# Impurities from residual gas: comments on the incorporation limit

The result under comment is the impurity density that a residual gas leaves in a growing film:

$$c=\frac{a\,s\,P}{R\sqrt{2\pi m k T}} .$$

Here $c$ is the number of impurity atoms per volume of film, $P$ the partial pressure of the gas, $m$ the mass of one molecule, $T$ the gas temperature, $k$ the Boltzmann constant, $a$ the number of impurity atoms in one molecule, $s$ the incorporation probability and $R$ the growth speed.

**Premises**

1. The gas is ideal and uniform. The molecules that approach the film have the Maxwell velocity distribution of a gas at rest, with temperature $T$ and number density $n=P/(kT)$.
2. The film is flat and faces an open half-space of this gas. Its surface advances along its outward normal with speed $R>0$, and $R$ is small against the thermal speed $\sqrt{kT/m}$.
3. Of the $a$ impurity atoms in an arriving molecule, the mean number that end up buried in the film is $as$, with $0\le s\le 1$.
4. Buried atoms stay where they are, and no other source supplies the impurity.
5. $P$, $T$, $R$ and $s$ are constant in time, unless a comment says otherwise. All rates are mean rates.

## Comment 1. On "partial pressure": whose pressure is it?

Let $u$ be the velocity component directed toward the film. Its normalised distribution is

$$g(u)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mu^2/(2kT)} .$$

In a closed gas in equilibrium, the pressure on a wall has two equal parts. Arriving molecules bring the momentum

$$n\int_0^\infty m u^2 g(u)\,du=\frac{nkT}{2}=\frac P2$$

per area and time, and departing molecules add the same recoil.

A film that captures molecules sends fewer back, so the recoil part shrinks. A film that captures every molecule feels $P/2$ from this gas. The symbol $P$ in the result is therefore not the force per area on the film. It stands for $nkT$, where $n$ and $T$ describe the full Maxwell distribution whose approaching half strikes the film. With this meaning, capture at the film does not change $P$ in the formula.

## Comment 2. On "the flux is $P/\sqrt{2\pi mkT}$": the integral in full

Take a surface area $A$ and a short time $dt$. A molecule with normal component $u>0$ reaches $A$ within $dt$ if it starts inside a cylinder with base $A$ and height $u\,dt$. A transverse velocity slants the cylinder but leaves its volume at $A\,u\,dt$. The transverse components therefore integrate to one, and the number of arrivals per area and time is

$$J=n\int_0^\infty u\,g(u)\,du .$$

The substitution $y=mu^2/(2kT)$ gives $u\,du=(kT/m)\,dy$, hence

$$J=n\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}\int_0^\infty e^{-y}\,dy=n\sqrt{\frac{kT}{2\pi m}} .$$

With $n=P/(kT)$ this becomes

$$J=\frac{P}{\sqrt{2\pi mkT}} .$$

## Comment 3. On "$J=n\bar v/4$": where the quarter comes from

The Maxwell distribution of speeds has the mean $\bar v=\sqrt{8kT/(\pi m)}$. Half of the molecules move toward the film. For these, directions are spread evenly over a hemisphere, and the mean cosine of the angle $\theta$ to the normal is

$$\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac12 .$$

Speed and direction are independent, so the mean normal component of this half is $\bar v/2$. The flux is

$$J=\frac n2\cdot\frac{\bar v}{2}=\frac{n\bar v}{4}=n\sqrt{\frac{kT}{2\pi m}},$$

in agreement with Comment 2. One factor one-half counts the molecules that approach, and the other projects their velocity on the normal.

## Comment 4. On "the surface is at rest": but the film grows

The surface moves toward the gas with speed $R$. Relative to the surface, a molecule approaches with $u+R$, and it can be caught if $u>-R$. The flux on the moving surface is

$$J_R=n\int_{-R}^{\infty}(u+R)\,g(u)\,du .$$

Write $w=\sqrt{kT/m}$ and $x=R/w$. The term with $u$ integrates to $(w/\sqrt{2\pi})\,e^{-x^2/2}$, and the term with $R$ to $(R/2)\,[1+\operatorname{erf}(x/\sqrt2)]$. Division by $J=nw/\sqrt{2\pi}$ gives

$$\frac{J_R}{J}=e^{-x^2/2}+\sqrt{\frac{\pi}{2}}\;x\left[1+\operatorname{erf}\!\left(\frac{x}{\sqrt2}\right)\right]=1+\sqrt{\frac{\pi}{2}}\;\frac Rw+O(x^2).$$

Premise 2 permits $J_R$ to be replaced by $J$. The first-order term is the relative error of this step, and the illustration at the end evaluates it.

## Comment 5. On "divide by $R$": the balance behind the division

During a time $t$ the area $A$ receives $JAt$ molecules. By premise 3 they leave $asJAt$ atoms in the film. In the same time the film gains the volume $ARt$. The ratio is

$$c=\frac{asJAt}{ARt}=\frac{asJ}{R}=\frac{a\,s\,P}{R\sqrt{2\pi mkT}} .$$

This is the stated result. The dimensions agree: $J$ is a number per area and time, $R$ a length per time, and their quotient a number per volume.

The speed $R$ is that of the film as it grows, with the impurities inside it. The volume they take up is thus already part of $ARt$, and no dilution factor is to be added.

The division assigns the arriving atoms to the new volume as an average. It does not yet show that the density is the same at each depth. The next comment derives how the density depends on depth when impurity atoms float before they are buried.

## Comment 6. On "the arriving atom is buried": it may float first

Let impurity atoms stay on the surface for a while, with areal density $\sigma$, and let the advancing film bury them at the rate $R\sigma/\lambda$. The length $\lambda>0$ is a parameter of this model. The density laid down at the surface is the burial rate divided by $R$, so $c=\sigma/\lambda$. If no atom leaves the surface layer for the gas,

$$\frac{d\sigma}{dt}=asJ-\frac{R\sigma}{\lambda}.$$

The film thickness $z$ grows as $dz=R\,dt$. Replacing $t$ by $z$ and $\sigma$ by $\lambda c$ gives

$$\lambda\frac{dc}{dz}+c=\frac{asJ}{R}.$$

With a clean surface at $z=0$ the solution is

$$c(z)=\frac{asJ}{R}\left(1-e^{-z/\lambda}\right).$$

The density rises from zero and tends to the stated result, and the plateau does not contain $\lambda$. Floating delays the incorporation without changing its final level.

For a film of thickness $d$, the buried amount per area is

$$\int_0^d c\,dz=\frac{asJ}{R}\left[d-\lambda\left(1-e^{-d/\lambda}\right)\right].$$

The amount still afloat is $\lambda c(d)=(asJ/R)\,\lambda\,(1-e^{-d/\lambda})$. Their sum is $asJd/R$, which equals the total supply during the growth time $d/R$. The stated result therefore holds as a local density for $z\gg\lambda$, and as an average for each thickness if the floating atoms are counted too.

## Comment 7. On "$c$ is proportional to $1/R$": this needs a fixed $s$

Now let floating atoms also desorb, with mean lifetime $\tau$ against desorption. Let $s_0$ be the fraction of the supplied impurity atoms that enter the floating layer. In the steady state, supply equals burial plus desorption:

$$a s_0 J=\frac{R\sigma}{\lambda}+\frac{\sigma}{\tau}.$$

With $c=\sigma/\lambda$,

$$c=\frac{a s_0 J}{R+\lambda/\tau}.$$

Comparison with $c=asJ/R$ identifies the incorporation probability of premise 3:

$$s=s_0\,\frac{R}{R+\lambda/\tau}.$$

The stated result remains true, but $s$ now depends on $R$. For $R\gg\lambda/\tau$ the probability tends to $s_0$ and $c$ falls as $1/R$. For $R\ll\lambda/\tau$ the density tends to the finite value $a s_0 J\tau/\lambda$. In this model, halving the growth speed raises $c$ by less than a factor of two. A value of $s$ found at one growth speed may be carried to another if $\lambda/\tau$ is small against both speeds.

Compared with the $1/R$ law for a fixed $s=s_0$, the density with desorption levels off in slow growth and joins that law in fast growth. Both are plotted against $R\tau/\lambda$ in units of the finite limit $as_0J\tau/\lambda$, with $a$, $s_0$, $J$, $\lambda$ and $\tau$ held fixed. The two limiting forms meet at $R=\lambda/\tau$, where the density is half the value that either of them gives.

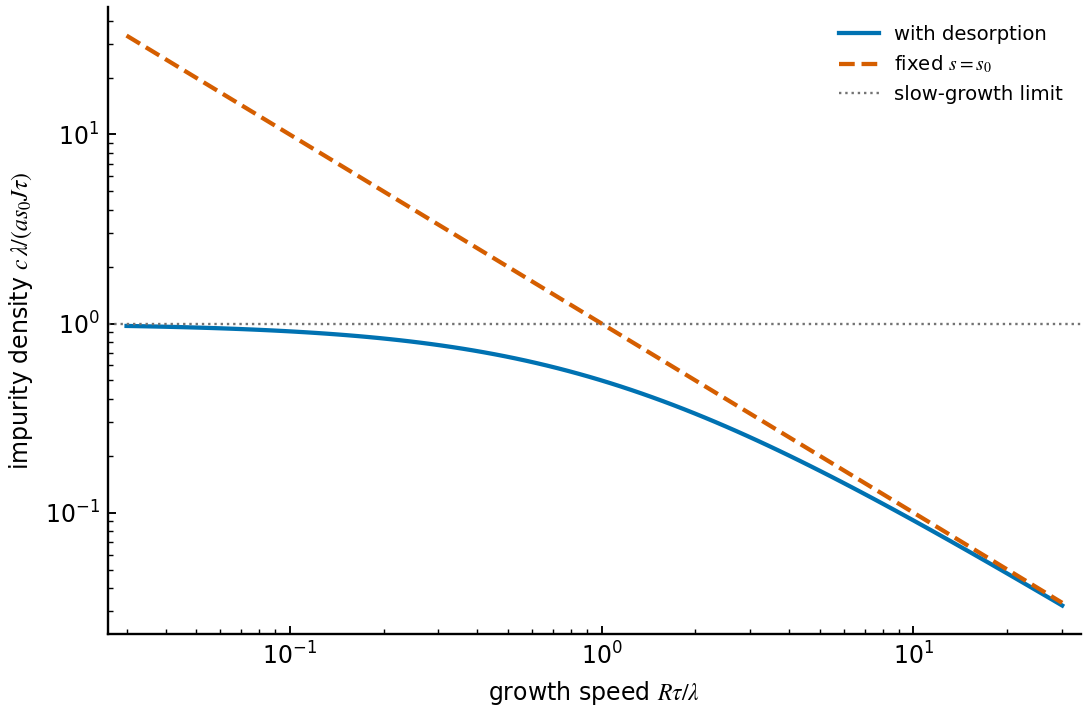

## Comment 8. On "incorporation probability": an average over which molecules?

The chance of incorporation may depend on the velocity of arrival. Fast molecules arrive more often than their share of the density suggests, so the average must be weighted with $u$. For a chance $s(u)$ that depends on the normal component,

$$s=\frac{\int_0^\infty s(u)\,u\,g(u)\,du}{\int_0^\infty u\,g(u)\,du}.$$

Consider a model in which a molecule is incorporated if its normal kinetic energy $mu^2/2$ exceeds a barrier $E$, and is otherwise returned to the gas. The substitution of Comment 2 turns the average into

$$s=\int_{E/kT}^\infty e^{-y}\,dy=e^{-E/(kT)} .$$

Without the weight $u$, one would obtain $\operatorname{erfc}\sqrt{E/(kT)}$. That is the fraction of approaching molecules in a given volume that exceed the barrier, not the fraction of arrivals.

At fixed $P$ this model gives $c\propto T^{-1/2}e^{-E/(kT)}$, hence

$$\frac{d\ln c}{d\ln T}=\frac{E}{kT}-\frac12 .$$

A hotter gas then contaminates the film more if $E>kT/2$, and less if $E<kT/2$. For a constant $s$ the term $-1/2$ remains alone.

## Comment 9. On "$a$ atoms per molecule": partial decomposition

A molecule with several impurity atoms may leave some of them and carry the others away. Let $p_j$ be the probability that $j$ of its atoms are buried. The mean number is $\sum_j j\,p_j$, and premise 3 sets it equal to $as$:

$$s=\frac1a\sum_{j=1}^{a} j\,p_j .$$

This $s$ is the buried fraction of the impurity atoms supplied. It equals the probability that a molecule leaves anything at all if each molecule leaves either all its atoms or none. For methane, CH$_4$, and carbon as the impurity, $a=1$ and both meanings coincide.

## Comment 10. On "temperature": gas, gauge or substrate?

The $T$ under the root comes from the velocities of the arriving molecules. If they fly without collision from walls at which they have taken up the wall temperature, $T$ is the temperature of those walls. The substrate temperature can enter through $s$, but not through $J$.

Suppose the pressure is read in a small enclosure at temperature $T_g$. Let it be joined to the chamber by a thin aperture that molecules pass without collisions, and let the enclosure neither pump nor emit gas. In the steady state the two fluxes through the aperture are equal:

$$\frac{P_g}{\sqrt{2\pi mkT_g}}=\frac{P}{\sqrt{2\pi mkT}} .$$

The right side is the flux $J$ on the film. The pressure and temperature of the enclosure, used together, therefore give the correct flux. The pair $P_g$ and $T$ gives $J\sqrt{T_g/T}$, which is too large if the enclosure is hotter than the chamber gas.

## Comment 11. On "open half-space": a cold panel in view

By Comment 3, the share of the flux that arrives at angles between $\theta$ and $\theta+d\theta$ to the normal is $2\cos\theta\sin\theta\,d\theta$. Let a panel that captures every molecule and emits none fill the cone from the normal out to $\theta_0$. Let the other directions supply molecules as before. The remaining flux is

$$J\int_{\theta_0}^{\pi/2}2\cos\theta\,\sin\theta\,d\theta=J\cos^2\theta_0 .$$

For $\theta_0=45^\circ$ half the flux is removed, although the cone fills a fraction $1-\cos\theta_0=$ 0.293 of the solid angle of the hemisphere. Directions near the normal count for more than their solid angle. With such a panel, $c$ is multiplied by $\cos^2\theta_0$, provided that $s$ is unchanged.

## Comment 12. On "growth speed": pauses and tilted facets

*Pauses.* Let growth at speed $R$ for a time $t_1$ alternate with a pause $t_2$, and let $s$ be the same in both. The gas supplies the film during $t_1+t_2$, while volume is added during $t_1$. The mean density over many periods is

$$\bar c=\frac{asJ(t_1+t_2)}{Rt_1}=\frac{asJ}{\bar R},\qquad \bar R=\frac{Rt_1}{t_1+t_2}.$$

The speed to be used for the mean density is thickness divided by total exposure time.

*Facets.* Let a facet be tilted by $\theta$ from the horizontal and rise vertically with speed $R_v$. Its normal speed is $R=R_v\cos\theta$. If it still faces an open half-space, the isotropic gas gives it the same $J$ per facet area. With equal $s$ its impurity density is $asJ/(R_v\cos\theta)$, which exceeds that of a horizontal surface with the same vertical speed.

## Comment 13. On "limit": what can be said without knowing $s$

Since $s\le1$, the result gives a ceiling that requires no surface chemistry:

$$c\le c_1=\frac{aP}{R\sqrt{2\pi mkT}} .$$

Solved for the pressure, the result states which partial pressure produces a tolerated density $c_t$:

$$P_t=\frac{c_t\,R\sqrt{2\pi mkT}}{a\,s}.$$

Setting $s=1$ gives a pressure below which $c<c_t$ for every permitted $s$. At fixed $s$, slower growth lowers the tolerable pressure in proportion to $R$.

If several gases supply the same impurity, their contributions add:

$$c=\frac1R\sum_i\frac{a_i s_i P_i}{\sqrt{2\pi m_i kT}} .$$

Each $s_i$ is then the value that holds in the presence of the other gases. The total pressure does not determine this sum, because $a_i$, $s_i$ and $m_i$ differ from gas to gas.

## Illustration: carbon from methane in slowly grown InAs

An InAs film grows at $R=$ 0.02 nm/s in residual methane with partial pressure $P=$ 10⁻⁸ Pa and temperature $T=$ 300 K. The molecular mass is 16.043 amu, and $a=1$. The incorporation probability is an assumed parameter, $s=$ 10⁻⁴, at this growth speed. No bulk property of InAs enters the formula. The carbon density found below belongs to this model and rests on the assumed $s$.

The methane flux is

$J=P/\sqrt{2\pi mkT}=$ 3.80 × 10¹⁰ cm⁻² s⁻¹.

The motion of the surface changes this flux by the relative amount $\sqrt{\pi/2}\,R/w=$ 6.4 × 10⁻¹⁴, so premise 2 is met.

If every carbon atom were buried, the density would be the ceiling

$c_1=J/R=$ 1.90 × 10¹⁹ cm⁻³.

With the assumed $s$ the carbon density is

$c=sJ/R=$ 1.90 × 10¹⁵ cm⁻³.

A film of thickness 100 nm takes 5000 s to grow. In that time it collects 1.90 × 10¹⁰ carbon atoms per cm², counting any that still float on the surface.

For a tolerated density of 10¹⁵ cm⁻³, the same growth speed and the same $s$ require a methane pressure of at most 5.27 × 10⁻⁹ Pa. Without any knowledge of $s$, the pressure that guarantees this density is 5.27 × 10⁻¹³ Pa.